# Sizing spheres from their force curves

A sphere of diameter $d$ and radius $a=d/2$ sits a gap $z$ from a flat wall. Summing the van der Waals attraction over all pairs of atoms, without retardation, gives the full force. The simple formula is $Aa/(6z^2)$, where $A$ is the Hamaker constant. The figure shows the first divided by the second.

**Task.** Cover the legend. The solid curve belongs to a sphere 100 nm in diameter. Name the diameters for the dash-dotted and dotted curves, then find the range of $z/d$ in which the simple formula is less than 5% off.

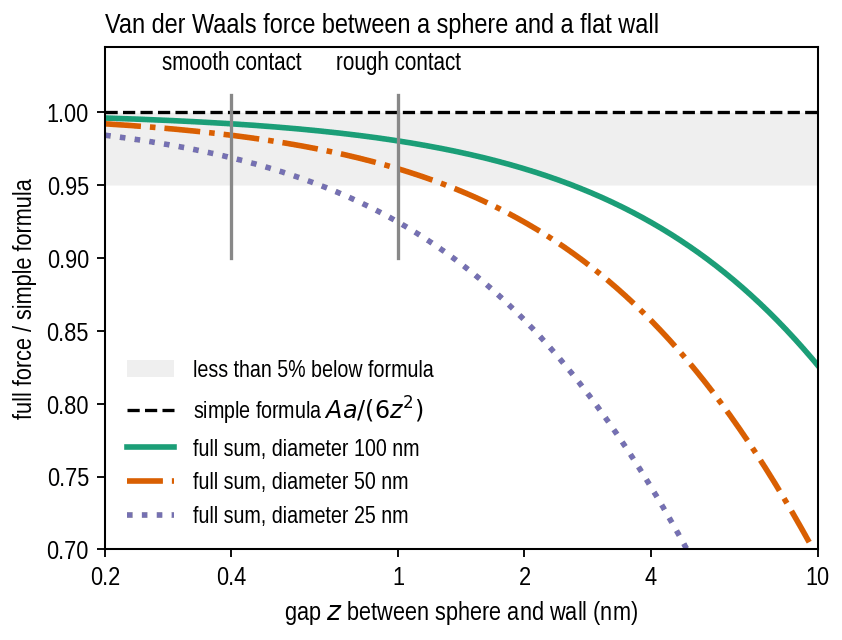

**Line of reasoning**

1. $A$ cancels in the ratio, leaving only two lengths, $z$ and $d$. A pure number can depend on them only through $z/d$. On a logarithmic gap axis, a change of diameter must therefore slide the curve sideways without changing its shape.

2. Mark where each curve leaves the lower edge of the grey band. From solid to dash-dotted, and again from dash-dotted to dotted, the gap at the exit halves. Equal ratios mean equal $z/d$, so the diameter halves each time too: **50 nm, then 25 nm**.

3. Divide the solid curve's exit gap by 100 nm. The full sum gives the same limit exactly:

$$\frac{1}{(1+z/d)^2}=0.95\quad\Rightarrow\quad \frac{z}{d}\approx0.026.$$

**The range:** the simple formula is good to 5% for gaps up to about $d/40$. Being much smaller than the sphere is not enough: at $z=d/10$ the ratio is already $1/1.1^2\approx0.83$, as the right-hand end of the solid curve shows.

**Use it.** Now follow the two vertical lines. At the smooth contact, all three spheres pass the 5% test. At the rough contact, one fails. The rule tells you which without the curves: a 1 nm gap needs a diameter of at least $1/0.026\approx38$ nm.

The deviation always has the same sign. The simple formula replaces the sphere by a paraboloid that widens forever, and so counts material that isn't there.